\section*{Copper sulfate activity from a cell without a liquid junction}

\textbf{Cell.} Copper and mercury dip into one uniform solution:
\begin{equation}
\mathrm{Cu\,|\,CuSO_4}(m),\ \text{saturated } \mathrm{Hg_2SO_4\,|\,Hg}.
\end{equation}

Premises:
\begin{itemize}
\item Temperature $T$ and pressure are fixed, the latter at its standard value. No current flows.
\item Each electrode is in equilibrium through its own reaction below. Direct reaction of copper with the mercurous salt is blocked.
\item The dissolved mercurous salt is left out of the composition of the solution.
\end{itemize}

Conventions: $E$ is the potential of the mercury terminal minus that of the copper terminal, both terminals being of the same metal. Activities $a_i$ are on the molality scale with $m^\circ=1$ mol/kg, and $b=m/m^\circ$.

\section*{General statement}

Let $\psi$ be the electric potential of the solution and $\tilde\mu_e$ the electrochemical potential of electrons. The electrode reactions are
\begin{align}
\mathrm{Cu} &\rightleftharpoons \mathrm{Cu^{2+}}+2e^-,\\
\mathrm{Hg_2SO_4}+2e^- &\rightleftharpoons 2\,\mathrm{Hg}+\mathrm{SO_4^{2-}}.
\end{align}
Their equilibrium conditions give
\begin{align}
2\tilde\mu_e(\mathrm{Cu}) &= \mu_{\mathrm{Cu}}-\mu_{\mathrm{Cu^{2+}}}-2F\psi,\\
2\tilde\mu_e(\mathrm{Hg}) &= 2\mu_{\mathrm{Hg}}+\mu_{\mathrm{SO_4^{2-}}}-2F\psi-\mu_{\mathrm{Hg_2SO_4}}.
\end{align}
With $-FE=\tilde\mu_e(\mathrm{Hg})-\tilde\mu_e(\mathrm{Cu})$ the potential $\psi$ cancels:
\begin{equation}
2FE=\mu_{\mathrm{Cu}}+\mu_{\mathrm{Hg_2SO_4}}-2\mu_{\mathrm{Hg}}-\left(\mu_{\mathrm{Cu^{2+}}}+\mu_{\mathrm{SO_4^{2-}}}\right).
\end{equation}
The metals and the solid salt are pure phases. Inserting $\mu_i=\mu_i^\circ+RT\ln a_i$ for the ions yields
\begin{equation}
\boxed{E=E^\circ-\frac{RT}{2F}\ln\left[a(\mathrm{Cu^{2+}})\,a(\mathrm{SO_4^{2-}})\right]}
\end{equation}
Two solutions 1 and 2 at the same $T$ therefore obey
\begin{equation}
\frac{[a(\mathrm{Cu^{2+}})a(\mathrm{SO_4^{2-}})]_1}{[a(\mathrm{Cu^{2+}})a(\mathrm{SO_4^{2-}})]_2}
=\exp\left[-\frac{2F(E_1-E_2)}{RT}\right].
\end{equation}
A voltage change gives the \emph{ratio} of activity products; the product itself also needs $E^\circ$. The derivation does not use the absence of other solutes. It thus also covers a uniform solution with added $\mathrm{H_2SO_4}$, under the same premises.

\section*{Smallest model: free ions and one pair}

Take pure copper sulfate with three solute species: $\mathrm{Cu^{2+}}$, $\mathrm{SO_4^{2-}}$ and a neutral pair P. The species mix ideally on the molality scale. Let $y$ be the molality of each free ion divided by $m^\circ$, and $p=b-y$ that of the pair. The pairing constant is $K=p/y^2$ at equilibrium, so
\begin{equation}
\mu_{\mathrm P}^\circ=\mu_{\mathrm{Cu^{2+}}}^\circ+\mu_{\mathrm{SO_4^{2-}}}^\circ-RT\ln K .
\end{equation}
For water of mass $w$, the solute part of the Gibbs energy, divided by $RTwm^\circ$, is
\begin{equation}
g=b\,s^\circ+2y(\ln y-1)+p(\ln p-1-\ln K),
\end{equation}
where $s^\circ=(\mu_{\mathrm{Cu^{2+}}}^\circ+\mu_{\mathrm{SO_4^{2-}}}^\circ)/RT$.

\textbf{Step 1: pairing.} At fixed $b$,
\begin{equation}
\frac{\partial g}{\partial y}=2\ln y-\ln p+\ln K=0
\quad\Rightarrow\quad Ky^2+y=b .
\end{equation}
The second derivative $2/y+1/p$ is positive, so this is the minimum. The positive root is
\begin{equation}
y=\frac{\sqrt{1+4Kb}-1}{2K}.
\end{equation}

\textbf{Step 2: chemical potential of the salt.} Inserting $p=Ky^2$ gives
\begin{equation}
g_{\min}=b\,s^\circ+2b\ln y-y-b,\qquad
\frac{dg_{\min}}{db}=s^\circ+2\ln y .
\end{equation}
The derivative is the chemical potential of the whole dissolved salt, divided by $RT$. It equals the sum for the two free ions, although part of the salt is paired.

\textbf{Step 3: voltage.} The cell reaction adds one $\mathrm{CuSO_4}$ to the solution per two electrons. Hence
\begin{equation}
E=E^\circ-\frac{RT}{F}\ln\frac{\sqrt{1+4Kb}-1}{2K}.
\end{equation}
This is the boxed equation with activity product $y^2$. Written with the total molality, $y^2=(b\gamma_\pm)^2$, where
\begin{equation}
\gamma_\pm=\frac{y}{b}=\frac{1}{1+Ky}.
\end{equation}

\section*{Numbers}

Take $T=298.15$ K, an assumed pairing constant $K=200$ and an assumed $E^\circ=0.27$ V. The results belong to this model. The last column is $E'=E+(RT/F)\ln b$.

\begin{center}
\begin{tabular}{ccccc}
$m$ (mol/kg) & $y$ & $\gamma_\pm$ & $E$ (V) & $E'$ (V)\\ \hline
1 & 0.0683 & 0.0683 & 0.3390 & 0.3390\\
0.1 & 0.0200 & 0.2000 & 0.3705 & 0.3114\\
0.01 & 0.0050 & 0.5000 & 0.4061 & 0.2878
\end{tabular}
\end{center}

At 1 mol/kg the activity product is 0.00466.

\textbf{Reading the ratio.} Dilution from 1 to 0.1 mol/kg raises $E$ by 31.5 mV. The ratio formula then gives 11.6 for the activity product at 1 mol/kg over that at 0.1 mol/kg. This equals $(y_1/y_2)^2$. Complete dissociation ($K\to0$, $y\to b$) would give a larger rise, 59.2 mV.

Pairing keeps the voltage above that for complete dissociation, and the gap widens with molality. The figure shows $E$ against $m$ for both cases at $T=298.15$ K and $E^\circ=0.27$ V, with $K=200$ for the pairing model. On dilution the two curves merge; towards high molality the curve with pairs falls less steeply.

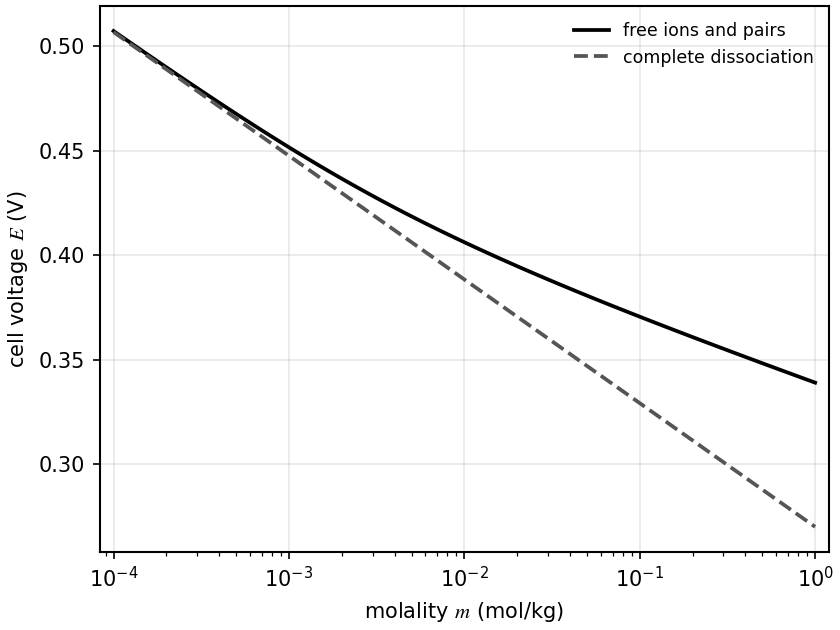

\textbf{Finding $E^\circ$.} From the closed form,
\begin{equation}
E'=E^\circ-\frac{RT}{F}\ln\gamma_\pm,\qquad \lim_{b\to0}\gamma_\pm=1 .
\end{equation}
So $E'$ tends to $E^\circ$ on dilution, and voltages extrapolated to $b=0$ supply the constant that turns ratios into products.

\section*{Comparison with the general statement}

\textbf{No single-ion choice enters.} Replace $a(\mathrm{Cu^{2+}})$ by $\lambda a(\mathrm{Cu^{2+}})$ and $a(\mathrm{SO_4^{2-}})$ by $a(\mathrm{SO_4^{2-}})/\lambda$. The computed potentials of the two metals against the solution change by
\begin{equation}
\Delta_{\mathrm{Cu}}=\frac{RT}{2F}\ln\lambda,\qquad
\Delta_{\mathrm{Hg}}=-\frac{RT}{2F}\ln\frac1\lambda=\frac{RT}{2F}\ln\lambda .
\end{equation}
For an assumed $\lambda=2$ each shift is 8.90 mV, and $E$ is unchanged. The voltage fixes the product and leaves its split open.

\textbf{The solvent gives the same activity.} Define the osmotic coefficient $\Phi$ by $\mu_w-\mu_w^*=-2RTM_wm\Phi$, with $M_w$ the molar mass of water and $\mu_w^*$ its value in pure water. In the ideal mixture the solute molalities sum to $(2y+p)m^\circ=(y+b)m^\circ$, so
\begin{equation}
\Phi=\frac{y+b}{2b},\qquad
\frac{\Phi-1}{b}=-\frac{2K}{\left(1+\sqrt{1+4Kb}\right)^2}.
\end{equation}
The Gibbs--Duhem equation at fixed $T$ and pressure reads $d\ln\gamma_\pm=d\Phi+(\Phi-1)\,db/b$. Integration from infinite dilution gives
\begin{equation}
\ln\gamma_\pm=\Phi-1+\int_0^b\frac{\Phi(b')-1}{b'}\,db'=-\ln(1+Ky).
\end{equation}
At 1 mol/kg this is $\gamma_\pm=0.0683$, the value in the table. The cell and the solvent thus yield the same activity of the neutral salt.